# Statistical error of test-particle transmission estimates

A duct or baffle in free molecular flow has a transmission probability $W$: the probability that a molecule entering through the inlet leaves through the outlet, and not back through the inlet. The test-particle method follows $N$ molecules one by one and counts the $M$ that are transmitted. This page derives three results:

1. $M/N$ is an unbiased estimate of $W$.
2. Its relative standard error is $\sqrt{(1-W)/(NW)}$.
3. For a circular tube of radius $a$ and length $L$, the $N$ needed for a fixed relative error grows in proportion to $L/a$ as $L/a\to\infty$.

## Premises and conventions

- **Free molecular flow.** Molecules do not collide with each other and fly straight between walls.
- **Diffuse walls.** Every molecule that strikes a wall leaves it again from the same point. Its new direction is independent of its past and follows the cosine law: the probability of the solid angle $d\Omega$ at angle $\vartheta$ to the surface normal is $\cos\vartheta\,d\Omega/\pi$.
- **Inlet gas.** The gas in front of the inlet is uniform and isotropic.
- **Independent histories.** The $N$ molecules are started and followed with independent random numbers.
- **Range of $W$.** $0<W<1$, and $N\ge 2$ where a sample variance is formed.

"Standard error" means the standard deviation of the estimate over repeated runs with the same $N$. "Relative" means divided by $W$. The time a molecule spends on a wall does not enter, because the outcome depends on the sequence of flights and not on when they happen.

## Step 1: the correct inlet distribution

Let the gas have number density $n$. Molecules of speed $v$ with directions in $d\Omega$, at angle $\theta$ to the inlet normal, cross a unit area of the inlet at a rate proportional to

$$
n\,v\cos\theta\,\frac{d\Omega}{4\pi}.
$$

The factor $\cos\theta$ is the projected area. The density does not vary over the inlet, so the starting points are uniform over its area. Normalising over the inward hemisphere gives the direction probability $\cos\theta\,d\Omega/\pi$ at every speed.

Integrating over azimuth gives the density $2\sin\theta\cos\theta$ for $\theta$ between $0$ and $\pi/2$. Its cumulative probability is

$$
\int_0^{\theta}2\sin\theta'\cos\theta'\,d\theta'=\sin^2\theta .
$$

Hence $\sin^2\theta$ is uniform on $(0,1)$. A program can draw a uniform number $\xi$ and set $\sin\theta=\sqrt{\xi}$, with a uniform azimuth. For a circular inlet, the fraction of the area inside radius $r$ is $r^2/a^2$, so $r=a\sqrt{\xi'}$ with a second, independent uniform number $\xi'$.

## Step 2: the estimate is unbiased

Let $q$ denote a starting state (point and direction), $p(q)$ its correct density, and $w(q)$ the probability that a molecule started in $q$ is transmitted. By the law of total probability,

$$
W=\int p(q)\,w(q)\,dq .
$$

Give molecule $i$ the indicator $I_i=1$ if it is transmitted and $I_i=0$ if it returns through the inlet. Its expectation is the probability of the value 1, so $E[I_i]=W$. With

$$
\hat W=\frac{M}{N}=\frac1N\sum_{i=1}^{N}I_i ,
$$

linearity of the expectation gives

$$
E[\hat W]=\frac1N\sum_{i=1}^{N}E[I_i]=W .
$$

The estimate is therefore unbiased for every $N$.

This step shows what a wrong start does. If the program draws from a density $\tilde p$, the same argument gives $E[\hat W]=\int\tilde p\,w\,dq$, and the bias is

$$
E[\hat W]-W=\int\left[\tilde p(q)-p(q)\right]w(q)\,dq .
$$

It does not contain $N$. More molecules do not remove it, and the standard error derived next does not reveal it.

## Step 3: variance and relative standard error

An indicator equals its own square, so $E[I_i^2]=E[I_i]=W$ and

$$
\operatorname{Var}(I_i)=E[I_i^2]-E[I_i]^2=W-W^2=W(1-W).
$$

For independent molecules all covariances vanish, and the variance of the sum is the sum of the variances:

$$
\operatorname{Var}(\hat W)=\frac{1}{N^2}\,N\,W(1-W)=\frac{W(1-W)}{N}.
$$

Taking the root and dividing by $W$ gives the relative standard error

$$
\boxed{\;\varepsilon=\frac{\sqrt{\operatorname{Var}(\hat W)}}{W}=\sqrt{\frac{1-W}{N\,W}}\;}
$$

The geometry enters through $W$ alone. Two ducts with equal $W$ have the same statistical error at equal $N$, whatever the number of wall collisions in each.

**Estimating the error from the run.** $W$ is unknown before the run, so the variance has to be estimated from $\hat W$ too. From $E[\hat W^2]=W^2+W(1-W)/N$ it follows that

$$
E[\hat W(1-\hat W)]=W-W^2-\frac{W(1-W)}{N}=\frac{N-1}{N}\,W(1-W).
$$

Division by $N-1$ shows that

$$
s^2=\frac{\hat W(1-\hat W)}{N-1}
$$

is an unbiased estimate of $\operatorname{Var}(\hat W)$.

**A guaranteed interval.** Chebyshev's inequality holds for any random variable with finite variance. Applied to $\hat W$, it says that $\hat W$ lies less than $k$ standard errors from $W$ with probability at least $1-1/k^2$, for every $k>1$.

## Step 4: how many molecules to start

Solving the boxed result for $N$ gives

$$
N=\frac{1}{\varepsilon^2}\left(\frac1W-1\right).
$$

A small $W$ is expensive at fixed relative error. The expected number of transmitted molecules is then

$$
E[M]=NW=\frac{1-W}{\varepsilon^2},
$$

which tends to $1/\varepsilon^2$ as $W\to0$. In that limit the relative error is set by the number of molecules that get through.

At a fixed absolute standard error $\delta$ the requirement is different: $N=W(1-W)/\delta^2$. This is at most $1/(4\delta^2)$ and falls as $W\to0$. A planned accuracy must therefore say whether it is relative or absolute.

To turn the formula for $N$ into a statement about duct length, we need $W$ for a long tube.

## Step 5: flights inside a circular tube

Take a straight circular tube with end planes at $x=0$ (inlet) and $x=L$ (outlet). Let $s$ be the axial displacement in one flight from wall to wall, in a tube continued beyond both ends.

Describe the direction after a wall collision by its angle $\theta$ to the tube axis and by the angle $\psi$ between its projection on the cross-section and the inward normal. The cosine to the normal is $\sin\theta\cos\psi$, and $d\Omega=\sin\theta\,d\theta\,d\psi$. The direction probability is thus

$$
\frac1\pi\sin^2\theta\,\cos\psi\,d\theta\,d\psi,\qquad 0<\theta<\pi,\quad |\psi|<\frac{\pi}{2}.
$$

The projected flight is a chord of length $2a\cos\psi$, so $s=2a\cos\psi\cot\theta$. Replacing $\theta$ by $\pi-\theta$ reverses $s$ and keeps the probability, so the density $K(s)$ of the displacement is even. Two moments are needed:

$$
E|s|=\frac{2a}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\psi\,d\psi\int_0^{\pi}\sin\theta\,|\cos\theta|\,d\theta=\frac{2a}{\pi}\cdot\frac{\pi}{2}\cdot1=a,
$$

$$
E[s^2]=\frac{4a^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\psi\,d\psi\int_0^{\pi}\cos^2\theta\,d\theta=\frac{4a^2}{\pi}\cdot\frac43\cdot\frac{\pi}{2}=\frac{8a^2}{3}.
$$

Let $G(x)=\int_x^\infty K(s)\,ds$ be the probability of a displacement beyond $x$.

**First wall hit after entry.** For two surface elements $dA_1$ and $dA_2$ at distance $r$, cosine emission from $dA_1$ reaches $dA_2$ with probability $\cos\vartheta_1\cos\vartheta_2\,dA_2/(\pi r^2)$. Multiplied by $dA_1$, this is symmetric in the two elements. Apply the symmetry to the inlet disk, of area $\pi a^2$, and a wall ring of area $2\pi a\,dx$ at $x$. A molecule leaving the ring crosses the inlet disk if it moves back by more than $x$, which has probability $G(x)$. If $f(x)$ is the density of the first hit after entry, then

$$
\pi a^2 f(x)\,dx=2\pi a\,dx\,G(x)\quad\Rightarrow\quad f(x)=\frac{2}{a}\,G(x).
$$

A first hit at $x>L$ on the continued wall stands for direct transmission.

## Step 6: an identity for $W$

Let $u(x)$ be the probability that a molecule leaving the wall at $x$ exits through the outlet. Set $u=0$ for $x<0$ and $u=1$ for $x>L$, since a flight ending there has already left the tube. Averaging over the first flight,

$$
W=\frac2a\int_0^\infty G(x)\,u(x)\,dx .
$$

Averaging over the next flight from a wall point, and using $\int K\,ds=1$,

$$
\int_{-\infty}^{\infty}K(y-x)\,[u(y)-u(x)]\,dy=0,\qquad 0<x<L. \tag{A}
$$

Call a function *admissible* if it has values in $[0,1]$, is $0$ for $x<0$ and is $1$ for $x>L$. For admissible $v$ and $g$ define

$$
B(v,g)=\frac12\iint K(y-x)\,[v(y)-v(x)]\,[g(y)-g(x)]\,dx\,dy .
$$

Pairs with both points before the inlet, or both beyond the outlet, contribute nothing. For a separation $s>0$, the left point of the other pairs covers a length $L+s$. The integral therefore converges: its size is at most $\int_0^\infty K(s)(L+s)\,ds=(L+a)/2$.

**Claim:** $B(u,v)=aW/2$ for every admissible $v$.

*Proof.* The difference $d$ of two admissible functions vanishes outside $[0,L]$. Exchanging the names $x$ and $y$ in the term with $d(y)$ gives

$$
B(u,d)=-\int_0^L d(x)\int_{-\infty}^{\infty}K(y-x)[u(y)-u(x)]\,dy\,dx=0
$$

by (A). So $B(u,v)$ is the same for all admissible $v$. Choose the unit step at $x=0$. The pairs on opposite sides of the inlet plane remain, and

$$
B(u,v)=\int_{-\infty}^0\!dx\int_0^\infty\!dy\,K(y-x)\,u(y)=\int_0^\infty G(y)\,u(y)\,dy=\frac{aW}{2}.\qquad\blacksquare
$$

## Step 7: bounds and the long-tube limit

**Upper bound.** Let $\varphi$ be the admissible ramp with $\varphi=x/L$ inside the tube. The claim gives $B(u,u)=B(u,\varphi)=aW/2$. The Cauchy–Schwarz inequality $B(u,\varphi)^2\le B(u,u)\,B(\varphi,\varphi)$ then yields $aW/2\le B(\varphi,\varphi)$.

For a shift $s>0$ the increment $\varphi(x+s)-\varphi(x)$ is at most $s/L$, and its integral over $x$ is $s$. The integral of its square is therefore at most $s^2/L$, so

$$
\frac{aW}{2}\le\frac1L\int_0^\infty s^2K(s)\,ds=\frac{4a^2}{3L}
\quad\Rightarrow\quad W\le\frac{8a}{3L}.
$$

**Lower bound.** Write $m_j=\int_0^L s^jK(s)\,ds$ and consider

$$
F=\frac12\iint_{|y-x|<L}K(y-x)\,(y-x)\,[u(y)-u(x)]\,dx\,dy .
$$

Replacing $u$ by another admissible function leaves $F$ unchanged. The exchange of names used above turns the change into an integral over $\int_{-L}^{L}sK(s)\,ds$, which is zero because $K$ is even. With the unit step at $x=0$, a separation $s$ occurs for a length $s$ of left points, and $F=m_2$.

Apply Cauchy–Schwarz to $F$ over the pairs that can contribute:

$$
m_2^2\le B(u,u)\int_0^L K(s)\,s^2(L+s)\,ds=\frac{aW}{2}\,(L\,m_2+m_3).
$$

This gives

$$
W\ge\frac{2\,m_2^2}{a\,(L\,m_2+m_3)} .
$$

**Limit.** As $L\to\infty$ at fixed $a$, $m_2\to4a^2/3$. For any fixed $R<L$, splitting the integral for $m_3$ at $R$ gives

$$
\frac{m_3}{L}\le\frac{R\,m_2}{L}+\int_R^\infty s^2K(s)\,ds .
$$

The first term vanishes as $L\to\infty$. The second can be made as small as desired through $R$, because $E[s^2]$ is finite. So $m_3/L\to0$, and the lower bound times $L/a$ tends to $2m_2/a^2\to8/3$. The upper bound times $L/a$ equals $8/3$. Hence

$$
\lim_{L/a\to\infty}\frac{L}{a}\,W=\frac83 .
$$

## Step 8: the cost of a long tube

Insert this limit into the formula for $N$ from Step 4:

$$
\boxed{\;\frac{N\varepsilon^2}{L/a}=\frac{1/W-1}{L/a}\;\longrightarrow\;\frac38,\qquad N\simeq\frac{3}{8\,\varepsilon^2}\,\frac La\quad(L/a\to\infty)\;}
$$

Doubling the length of a long tube doubles the required number of molecules in this limit. Halving the relative error multiplies it by four at any length. The upper bound on $W$ also gives a planning limit without a limiting process:

$$
N\ge\frac{1}{\varepsilon^2}\left(\frac{3L}{8a}-1\right).
$$

Steps 1 to 4 hold for any duct that meets the premises. Steps 5 to 8 use the circular tube.

$L/a$ is varied along the horizontal axis, and the two curves show the limits that the bounds on $W$ from Step 7 place on $N\varepsilon^2/(L/a)$, a quantity that is the same for every chosen $\varepsilon$. The true value for the tube lies between the curves, which close in on $3/8$ from above and below as the tube becomes longer.

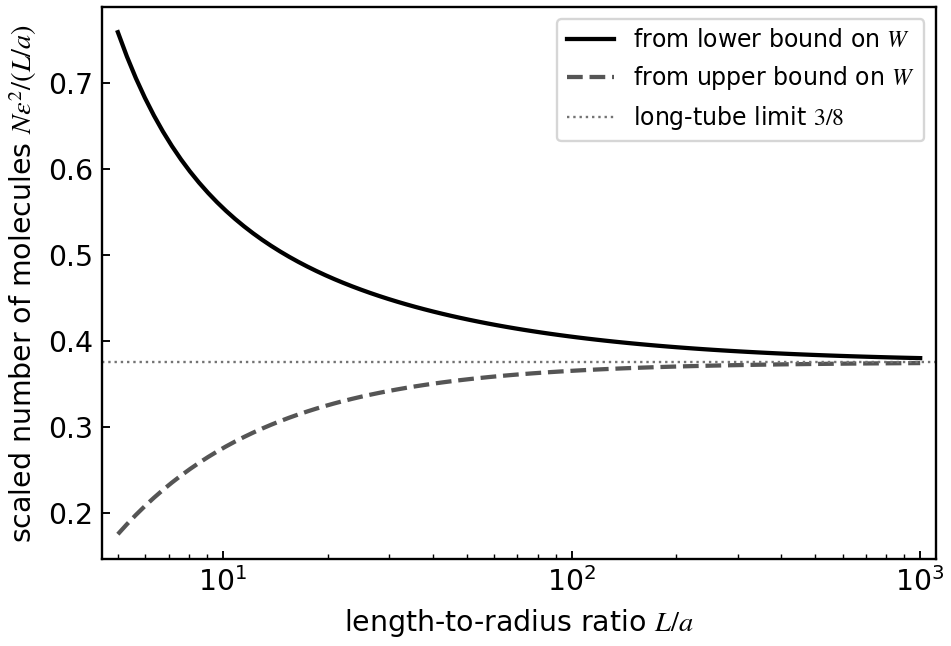

## Numerical illustration: water vapour in an optically closed baffle

"Optically closed" means that no straight line joins inlet and outlet, so every transmitted molecule has struck a wall at least once. Its indicator is still 0 or 1, and Step 3 applies unchanged. The baffle has $W$ = 0.25, and the run starts $N$ = 40000 molecules.

| Quantity | Formula | Value |
|---|---|---|
| Expected count | $NW$ | 10000 |
| Standard deviation of the count | $\sqrt{NW(1-W)}$ | 86.6 |
| Standard error of $\hat W$ | $\sqrt{W(1-W)/N}$ | 0.00217 |
| Relative standard error | $\sqrt{(1-W)/(NW)}$ | 0.866 % |

By Chebyshev's inequality with $k=3$, the estimate falls between 0.2435 and 0.2565 with probability at least $8/9$. A relative standard error of 0.5 % would need $N$ = 1.20 × 10⁵.

The conductance $C$ is the molecular flow divided by the inlet number density, with no gas returning from the outlet side. For a Maxwellian gas the flow onto an inlet of area $A$ is $nA\sqrt{k_BT/(2\pi m)}$, so

$$
C=W A\sqrt{\frac{k_BT}{2\pi m}} .
$$

With an assumed inlet area of 100 cm², an assumed gas temperature of 296 K and a molecular mass of 18.015 amu, the model baffle has $C$ = 0.369 m³/s. Because $C$ is proportional to $W$, it carries the same relative standard error, which amounts to 0.00319 m³/s.